# Coniglio–Klein droplets of the Ising model

The spin correlations of the ferromagnetic Ising model in zero field are the connection probabilities of a percolation problem. Its clusters, the Coniglio–Klein droplets, are formed by joining parallel neighbouring spins with a probability that depends on temperature. Their percolation threshold is the critical temperature of the magnet.

## Premises and conventions

**Spins.** A finite graph $G$ has $N$ sites and $N_E$ edges, an edge $e=(ij)$ being a pair of neighbouring sites. Each site carries a spin $s_i=\pm1$. The energy is

$$H=-J\sum_{(ij)}s_is_j-h\sum_i s_i,\qquad J>0, \tag{1}$$

with every edge counted once and the field $h$ measured in energy units. The spins follow the Boltzmann distribution $e^{-H/kT}/Z$, where $Z$ is the partition function, $k$ is Boltzmann's constant and $0<T<\infty$. Write $K=J/kT$. All averages are taken at $h=0$; the field serves to define the susceptibility.

**Droplets.** Draw a spin configuration from this distribution. On each edge whose two spins are parallel, independently of the other edges, place a *bond* with probability

$$p_b=1-e^{-2J/kT}. \tag{2}$$

Edges with antiparallel spins receive no bond. A *droplet* $C$ is a maximal set of sites connected by bonds, and its size $|C|$ is its number of sites. A site without bonds is a droplet of size 1. The notation $i\leftrightarrow j$ means that $i$ and $j$ lie in the same droplet, which includes the case $i=j$. Probabilities $\mathrm{Pr}$ and averages $\langle\cdots\rangle$ refer to both random steps, the choice of spins and the choice of bonds.

**Finite graph.** The subscript $G$ denotes a finite graph on which no spin is held fixed. With $M=\sum_i s_i$, the susceptibility per site and the mean droplet size are

$$\chi_G=\frac1N\left.\frac{\partial\langle M\rangle_G}{\partial h}\right|_{h=0},\qquad S_G=\frac1N\Big\langle\sum_C|C|^2\Big\rangle_G. \tag{3}$$

A site picked uniformly at random lies in $C$ with probability $|C|/N$. Hence $S_G$ is the mean size of the droplet that contains a randomly chosen site.

**Infinite lattice.** Take the hypercubic lattice in $d\ge2$ dimensions. The box $\Lambda_L$ consists of the sites whose coordinates all lie between $-L$ and $L$. Its boundary $\partial_L$ consists of the outside sites that have a neighbour in $\Lambda_L$, and its edges are those with at least one end in $\Lambda_L$. The spins on $\partial_L$ are fixed at $+1$. The subscript $L$ denotes this system, and the subscript $\infty$ denotes the limit $L\to\infty$, which is constructed in the proof. The spontaneous magnetisation and the susceptibility of the infinite lattice are defined by

$$m=\lim_{L\to\infty}\langle s_0\rangle_L,\qquad kT\chi=\sum_j\big(\langle s_0s_j\rangle_\infty-m^2\big), \tag{4}$$

where $0$ is the origin. The second definition is the fluctuation formula of step 4, written per site for the infinite lattice.

By Griffiths' inequalities $m$ is non-negative and does not increase with $T$. The critical temperature $T_c$ is the value below which $m>0$ and above which $m=0$. For $d\ge2$ it is positive by the Peierls argument and finite by the convergence of the high-temperature expansion.

Write $i\leftrightarrow\infty$ if the droplet of $i$ is infinite. The percolation probability and the mean size of finite droplets are

$$P=\mathrm{Pr}_\infty(0\leftrightarrow\infty),\qquad S=\sum_j\mathrm{Pr}_\infty(0\leftrightarrow j,\ 0\not\leftrightarrow\infty). \tag{5}$$

Thus $S$ is the average size of the droplet at the origin, an infinite droplet being counted as zero. The sums for $\chi$ and $S$ are allowed to take the value $+\infty$.

## Result

Under these premises the following statements hold.

**(a)** On every finite graph and at every temperature,

$$\langle s_is_j\rangle_G=\mathrm{Pr}_G(i\leftrightarrow j),\qquad kT\chi_G=S_G. \tag{6}$$

**(b)** On the infinite lattice, at every temperature,

$$m=P. \tag{7}$$

The origin therefore belongs to an infinite droplet with positive probability for $T<T_c$, while for $T>T_c$ all droplets are finite with probability one.

**(c)** On the infinite lattice above $T_c$,

$$\langle s_0s_j\rangle_\infty=\mathrm{Pr}_\infty(0\leftrightarrow j),\qquad kT\chi=S. \tag{8}$$

Below $T_c$ one has instead

$$kT\chi\ge S+P(1-P),\qquad 0<P<1. \tag{9}$$

**(d)** No joining probability other than (2) makes correlation and connection probability equal on every finite graph.

## Proof

Throughout the proof $p$ stands for $p_b$, so that $1-p=e^{-2K}$ and $0<p<1$. Steps 1 to 4 establish (a), steps 5 and 6 establish (b), step 7 establishes (c), and step 8 establishes (d).

### 1. Joint distribution of spins and bonds

For an edge $e=(ij)$ let $\delta_e=(1+s_is_j)/2$, which is 1 for parallel spins and 0 for antiparallel spins. The Boltzmann factor of the edge can be written

$$e^{Ks_is_j}=e^{K}\big[(1-p)+p\,\delta_e\big]. \tag{10}$$

For parallel spins both sides equal $e^K$. For antiparallel spins the right side is $e^Ke^{-2K}=e^{-K}$, as is the left side. The probability of a spin configuration $s$ at zero field is therefore

$$W(s)=\frac{e^{KN_E}}{Z}\prod_e\big[(1-p)+p\,\delta_e\big]. \tag{11}$$

Let $n_e=1$ if the edge carries a bond and $n_e=0$ if it is empty. The rule for placing bonds gives the conditional probability of a bond configuration $n$ as

$$W(n\,|\,s)=\prod_e\frac{(1-p)(1-n_e)+p\,n_e\delta_e}{(1-p)+p\,\delta_e}. \tag{12}$$

To verify this, consider one factor. If $\delta_e=1$, the denominator is 1, and the factor is $p$ for a bond and $1-p$ for an empty edge. If $\delta_e=0$, the factor is 0 for a bond and 1 for an empty edge. These are the prescribed probabilities.

The joint distribution is the product of (11) and (12). The denominators of (12) cancel the brackets of (11), leaving

$$W(s,n)=\frac{e^{KN_E}}{Z}\prod_e\big[(1-p)(1-n_e)+p\,n_e\delta_e\big]. \tag{13}$$

This cancellation is the purpose of the choice (2). In (13) an empty edge contributes the factor $1-p$ whatever its spins are.

### 2. The spins at fixed bonds

Fix a bond configuration $n$ with $b$ bonds and $c$ droplets. In (13) each empty edge contributes $1-p$, and each bond contributes $p$ if its spins are parallel and zero otherwise. Any two sites of a droplet are linked by a chain of bonds. The product therefore vanishes unless the spins are constant on every droplet, and when they are, it equals $p^b(1-p)^{N_E-b}$.

There are $2^c$ spin configurations that are constant on every droplet, one for each assignment of a sign to each droplet. Summing (13) over the spins gives

$$W(n)=\frac{e^{KN_E}}{Z}\,p^b(1-p)^{N_E-b}\,2^c. \tag{14}$$

This is the Fortuin–Kasteleyn random-cluster distribution with a factor of two for each cluster. Since it sums to one,

$$Z=e^{KN_E}\sum_n p^b(1-p)^{N_E-b}\,2^c. \tag{15}$$

Dividing (13) by (14) gives $W(s\,|\,n)=2^{-c}$ for each of the $2^c$ allowed spin configurations. This probability is a product of one factor $1/2$ per droplet. Hence, **at fixed bonds, each droplet carries a common sign $\sigma_C=\pm1$, the two values are equally likely, and the signs of different droplets are independent.** Denoting the average at fixed bonds by a bar,

$$\overline{\sigma_C}=0,\qquad \overline{\sigma_C\sigma_{C'}}=\begin{cases}1,&C=C',\\0,&C\ne C'.\end{cases} \tag{16}$$

### 3. Correlation equals connection probability

The average of $s_is_j$ can be taken in two stages, first over the spins at fixed bonds and then over the bonds. If $i$ and $j$ lie in the same droplet, $s_is_j=\sigma_C^2=1$. If they lie in different droplets, (16) gives $\overline{s_is_j}=0$. Thus $\overline{s_is_j}$ is 1 when $i\leftrightarrow j$ and 0 otherwise, and the second stage gives

$$\langle s_is_j\rangle_G=\sum_nW(n)\,\overline{s_is_j}=\mathrm{Pr}_G(i\leftrightarrow j).$$

The left side is the ordinary Ising correlation, because placing bonds does not alter the spins: the sum of (13) over $n$ returns (11). This proves the first equation of (6).

### 4. Susceptibility equals mean droplet size

The field enters the Boltzmann weight through the factor $e^{hM/kT}$. Differentiating the numerator and the denominator of $\langle M\rangle_G=\sum_sMe^{-H/kT}/Z$ with respect to $h$ gives the fluctuation formula

$$kT\,\frac{\partial\langle M\rangle_G}{\partial h}=\langle M^2\rangle_G-\langle M\rangle_G^2. \tag{17}$$

At zero field and fixed bonds, $M=\sum_C\sigma_C|C|$. By (16) its mean is zero, and the cross terms in its square average to zero:

$$\overline{M}=0,\qquad \overline{M^2}=\sum_{C,C'}|C|\,|C'|\;\overline{\sigma_C\sigma_{C'}}=\sum_C|C|^2.$$

Average over the bonds, insert the result in (17) and divide by $N$. By the definitions (3) this is $kT\chi_G=S_G$, which completes (a).

### 5. A box with fixed boundary spins

Step 1 works edge by edge, so (13) also holds in the box $\Lambda_L$, with the boundary spins set to $+1$. The counting in step 2 changes. Call a droplet *anchored* if it contains a site of $\partial_L$, and *free* otherwise. Write $i\leftrightarrow\partial_L$ if the droplet of $i$ is anchored.

An anchored droplet must have the sign $+1$, while each free droplet can take either sign. With $c_0$ free droplets there are $2^{c_0}$ allowed spin configurations, all of the same weight. Therefore

$$W_L(n)\propto p^b(1-p)^{N_E-b}\,2^{c_0}, \tag{18}$$

where $N_E$ now counts the edges of the box. At fixed bonds the free droplets have independent, equally likely signs.

The average of $s_i$ at fixed bonds is 1 if its droplet is anchored and 0 if it is free. Averaging over the bonds gives

$$\langle s_i\rangle_L=\mathrm{Pr}_L(i\leftrightarrow\partial_L). \tag{19}$$

The product $s_is_j$ equals 1 if both sites lie in the same free droplet, or if both lie in anchored droplets. In every other case one of the sites lies in a free droplet that does not contain the other, and the average over the sign of that droplet is zero. The two contributing cases exclude each other, so

$$\langle s_is_j\rangle_L=\mathrm{Pr}_L(i\leftrightarrow j,\ i\not\leftrightarrow\partial_L)+\mathrm{Pr}_L(i\leftrightarrow\partial_L,\ j\leftrightarrow\partial_L). \tag{20}$$

### 6. The infinite lattice and $m=P$

In (19) both the distribution and the event depend on $L$. The two dependences can be separated by a monotonicity property of (18).

**Positive correlations.** Fix all edges but one. Suppose that the ends of the remaining edge are already connected, or are both anchored. A bond there leaves $c_0$ unchanged, so its conditional probability is $p$. In every other case the bond lowers $c_0$ by one, and its conditional probability is

$$\frac{p}{p+2(1-p)}=\frac{p}{2-p}<p. \tag{21}$$

Adding bonds elsewhere can turn the second case into the first, but cannot do the reverse. The conditional probability of a bond is thus a non-decreasing function of the other bond variables.

Call an event *increasing* if adding bonds cannot destroy it. The Fortuin–Kasteleyn–Ginibre (FKG) inequality applies to a strictly positive distribution of finitely many binary variables with the monotonicity just shown. It states that any two increasing events $A$ and $B$ satisfy

$$\mathrm{Pr}_L(A\text{ and }B)\ge\mathrm{Pr}_L(A)\,\mathrm{Pr}_L(B). \tag{22}$$

**Existence of the limit.** Let $L'>L$, and let $A$ be an increasing event determined by the edges of $\Lambda_L$. Let $B$ be the increasing event that all edges of $\Lambda_{L'}$ that are not edges of $\Lambda_L$ carry bonds. Given $B$, every site of $\partial_L$ is anchored, and the edges of the smaller box have the distribution (18). The FKG inequality in the larger box then gives

$$\mathrm{Pr}_L(A)=\mathrm{Pr}_{L'}(A\,|\,B)\ge\mathrm{Pr}_{L'}(A). \tag{23}$$

So $\mathrm{Pr}_L(A)$ is non-increasing in $L$ and bounded below, and it converges.

Call an event *local* if it is determined by finitely many edges. By inclusion and exclusion, its probability is a finite linear combination of probabilities of increasing events of the form "all edges of a given set carry bonds". The probability of every local event therefore converges. By Kolmogorov's extension theorem these limits define the distribution $\mathrm{Pr}_\infty$.

The argument for (23) applies to any two nested boxes, centred or not. A shifted box lies between two centred boxes that grow with it, so it gives the same limit. Hence $\mathrm{Pr}_\infty$ is invariant under translations, and $\mathrm{Pr}_\infty(i\leftrightarrow\infty)=P$ for every site $i$.

**The magnetisation.** Take $\ell<L$ with $i$ in $\Lambda_\ell$, and let $i\leftrightarrow\partial_\ell$ mean that a path of bonds leads from $i$ to $\partial_\ell$. This event is increasing. It is also local, because up to its first arrival at $\partial_\ell$ the path uses edges of $\Lambda_\ell$. As $\ell$ grows, these events shrink to the event $i\leftrightarrow\infty$, so $\mathrm{Pr}_\infty(i\leftrightarrow\partial_\ell)\to P$. Now

$$\mathrm{Pr}_\infty(i\leftrightarrow\partial_L)\le\mathrm{Pr}_L(i\leftrightarrow\partial_L)\le\mathrm{Pr}_L(i\leftrightarrow\partial_\ell). \tag{24}$$

The first inequality is (23) with $L'\to\infty$. The second holds because a path from $i$ to $\partial_L$ must pass through $\partial_\ell$.

Let $L\to\infty$ at fixed $\ell$. The left member tends to $P$, and the right member tends to $\mathrm{Pr}_\infty(i\leftrightarrow\partial_\ell)$. The latter comes arbitrarily close to $P$ for large $\ell$. The middle member, which equals $\langle s_i\rangle_L$ by (19), is therefore squeezed to $P$. This proves $m=P$.

By the definition of $T_c$, it follows that $P>0$ below $T_c$ and $P=0$ above it. When $P=0$, each of the countably many sites has probability zero of lying in an infinite droplet, so with probability one there is no infinite droplet. This completes (b).

### 7. Susceptibility of the infinite lattice

In (20) replace $\partial_L$ by $\partial_\ell$, where $\Lambda_\ell$ contains both sites and $\ell<L$. The two events become local. Each is unaffected by the replacement unless $i$ or $j$ is connected to $\partial_\ell$ without being connected to $\partial_L$. The change in each probability is thus at most

$$\sum_{x=i,j}\big[\mathrm{Pr}_L(x\leftrightarrow\partial_\ell)-\mathrm{Pr}_L(x\leftrightarrow\partial_L)\big].$$

By step 6 this bound tends to zero when first $L\to\infty$ and then $\ell\to\infty$. Taking the limits in that order, with $i$ at the origin, gives

$$\langle s_0s_j\rangle_\infty=\mathrm{Pr}_\infty(0\leftrightarrow j,\ 0\not\leftrightarrow\infty)+\mathrm{Pr}_\infty(0\leftrightarrow\infty,\ j\leftrightarrow\infty). \tag{25}$$

Subtract $m^2=P^2$ and sum over $j$. With the definitions (4) and (5),

$$kT\chi=S+\sum_j\big[\mathrm{Pr}_\infty(0\leftrightarrow\infty,\ j\leftrightarrow\infty)-P^2\big]. \tag{26}$$

Above $T_c$ there is no infinite droplet. The last term of (25) and every bracket in (26) vanish, and the condition $0\not\leftrightarrow\infty$ holds with probability one. This proves (8).

Below $T_c$ every bracket in (26) is non-negative. To see this, apply (22) to the increasing events $0\leftrightarrow\partial_\ell$ and $j\leftrightarrow\partial_\ell$, and take the same two limits. The bracket with $j=0$ equals $P-P^2$, so $kT\chi\ge S+P(1-P)$.

It remains to show that $P<1$. Whatever the spins are, the $2d$ edges at the origin are all empty with probability at least $(1-p)^{2d}$, and the origin is then a droplet of size 1. Hence $P\le1-(1-p)^{2d}<1$, which completes (9). Below $T_c$, a finite susceptibility therefore exceeds $S/kT$. The excess is $1/kT$ times the sum in (26), and this sum measures the fluctuations of membership in an infinite droplet.

### 8. The joining probability is fixed uniquely

Take the graph with two sites and one edge, and join parallel spins with a trial probability $p'$. The spins are parallel with probability $e^K/(e^K+e^{-K})=1/(1+e^{-2K})$. The connection probability and the correlation are then

$$\mathrm{Pr}(1\leftrightarrow2)=\frac{p'}{1+e^{-2K}},\qquad\langle s_1s_2\rangle=\tanh K=\frac{1-e^{-2K}}{1+e^{-2K}}.$$

Their equality requires $p'=1-e^{-2K}$, which proves (d).

In particular, joining all parallel neighbours, $p'=1$, gives a connection probability that tends to $1/2$ as $K\to0$, while the correlation tends to zero. That rule connects spins that are parallel by chance.

## Consequences

### Critical exponents

Equations (7) and (8) are equalities between functions of temperature. If $m$ vanishes as $(T_c-T)^\beta$, then $P$ does so with the same exponent and amplitude. If $\chi$ diverges as $(T-T_c)^{-\gamma}$ from above, then $S$ diverges with the same exponent, since the factor $kT$ tends to a finite, non-zero value.

Above $T_c$ the spin correlation and the connection probability are also the same function of position. Any length defined from their decay, and any exponent that describes its divergence, is thus common to the magnet and the droplets.

### The threshold of the square lattice

Write $u=(e^{2K}-e^{-2K})/2$ and $K_c=J/kT_c$. For the square lattice with the energy (1), Onsager's solution locates the critical point at $u=1$. The Onsager–Yang formula gives $m=(1-u^{-4})^{1/8}$ for $T<T_c$. From $e^{-2K}=1-p_b$,

$$u=\frac12\left[\frac1{1-p_b}-(1-p_b)\right]=\frac{p_b(2-p_b)}{2(1-p_b)}. \tag{27}$$

Setting this equal to 1 gives $p_b^2-4p_b+2=0$. The root between 0 and 1 is the value $p_c$ that $p_b$ takes at $T_c$:

$$p_c=2-\sqrt2,\qquad\frac{p_c}{1-p_c}=\sqrt2,\qquad e^{2K_c}=1+\sqrt2. \tag{28}$$

By (7) and (27), the percolation probability of the droplets below $T_c$, where $p_b>p_c$, is

$$P=\left[1-\left(\frac{2(1-p_b)}{p_b(2-p_b)}\right)^4\right]^{1/8}. \tag{29}$$

The square bracket equals $1-u^{-4}$ and vanishes at $p_c$, where $u=1$. By (27), its derivative there is $4\,du/dp_b=2[1+(1-p_c)^{-2}]=8/p_c$. To leading order in $p_b-p_c$, therefore,

$$P\simeq\left[\frac{8(p_b-p_c)}{p_c}\right]^{1/8}.$$

## Numerical illustration: the square Ising model

Equation (28) gives $K_c=$ 0.4407, or $kT_c/J=$ 2.269. At the threshold, parallel neighbours are joined with probability $p_c=$ 0.586. At $T/T_c=$ 0.95 the joining probability has risen to 0.605, and (29) gives $P=m=$ 0.831.

The percolation probability $P$, which is also the magnetisation $m$, drops to zero with infinite slope at $T_c$, while the joining probability $p_b$ passes smoothly through $p_c=$ 0.586. Both are plotted against $T/T_c$ for the infinite square lattice in zero field, $p_b$ from (2) and $P$ below $T_c$ from (29). Above $T_c$ parallel neighbours are still joined with a sizeable probability, but all droplets are finite.

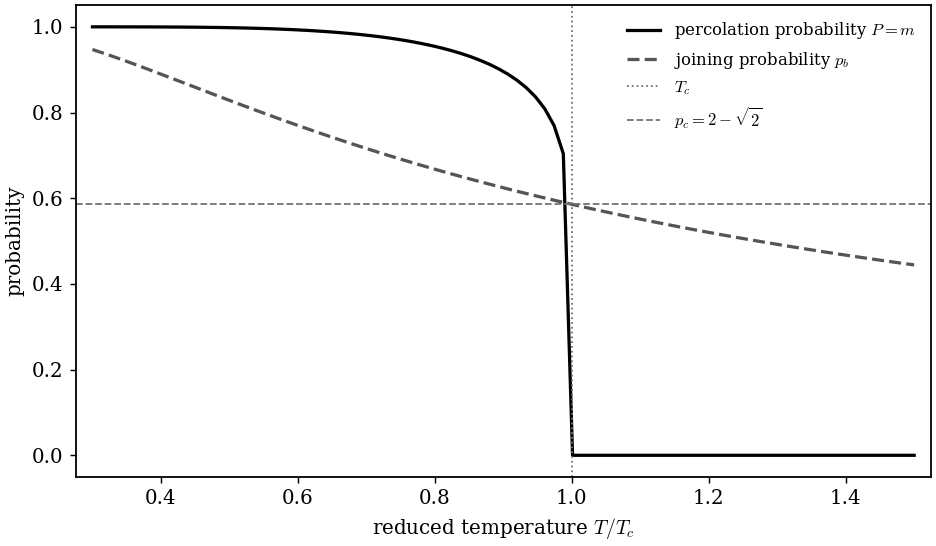

Statement (a) can be checked at $T_c$ by counting both sides on one elementary square of the lattice. Take it as a graph by itself, with four sites, four edges and no fixed spins.

**Droplet side.** By (14) and (28), a bond configuration has a weight proportional to $(\sqrt2)^b\,2^c$. The 16 configurations fall into six classes. The weight listed for a class includes its number of arrangements.

| Bonds | Arrangements | Droplet sizes | Weight | Probability | $\frac14\sum_C\lvert C\rvert^2$ |
|---|---|---|---|---|---|
| none | 1 | 1, 1, 1, 1 | $16$ | 0.114 | $1$ |
| one | 4 | 2, 1, 1 | $32\sqrt2$ | 0.324 | $3/2$ |
| two, adjacent | 4 | 3, 1 | $32$ | 0.229 | $5/2$ |
| two, opposite | 2 | 2, 2 | $16$ | 0.114 | $2$ |
| three | 4 | 4 | $16\sqrt2$ | 0.162 | $4$ |
| four | 1 | 4 | $8$ | 0.0572 | $4$ |

The weights add up to $24(3+2\sqrt2)$. Averaging the last column with these weights gives

$$S_G=\frac{16+\frac32\cdot32\sqrt2+\frac52\cdot32+2\cdot16+4\,(16\sqrt2+8)}{24(3+2\sqrt2)}=\frac{4+2\sqrt2}{3},$$

that is, a mean droplet size of 2.276 sites. Two given diagonally opposite corners are connected in half of the arrangements with two adjacent bonds, and in all those with three or four bonds. Their connection probability is

$$\frac{16+16\sqrt2+8}{24(3+2\sqrt2)}=\frac13.$$

**Spin side.** The 16 spin configurations fall into four classes:

- Two have all spins parallel, with Boltzmann weight $e^{4K_c}$ and $M^2=16$.
- Eight have one spin opposite to the other three, with weight 1 and $M^2=4$.
- Four have two adjacent spins up and the other two down, with weight 1 and $M=0$.
- Two alternate around the square, with weight $e^{-4K_c}$ and $M=0$.

Since $e^{\pm4K_c}=3\pm2\sqrt2$, the partition function is $Z=2e^{4K_c}+12+2e^{-4K_c}=24$. The product of two diagonally opposite spins is $+1$ in the first and last classes and $-1$ in the third, and it sums to zero over the second. The diagonal correlation is thus $(12-4)/24=1/3$, equal to the connection probability. Finally, (17) gives

$$kT_c\,\chi_G=\frac{\langle M^2\rangle_G}{4}=\frac{32e^{4K_c}+32}{4\cdot24}=\frac{4+2\sqrt2}{3}.$$

The spin count yields $kT_c\chi_G=$ 2.276, equal to the mean droplet size $S_G=$ 2.276 obtained from the bond count.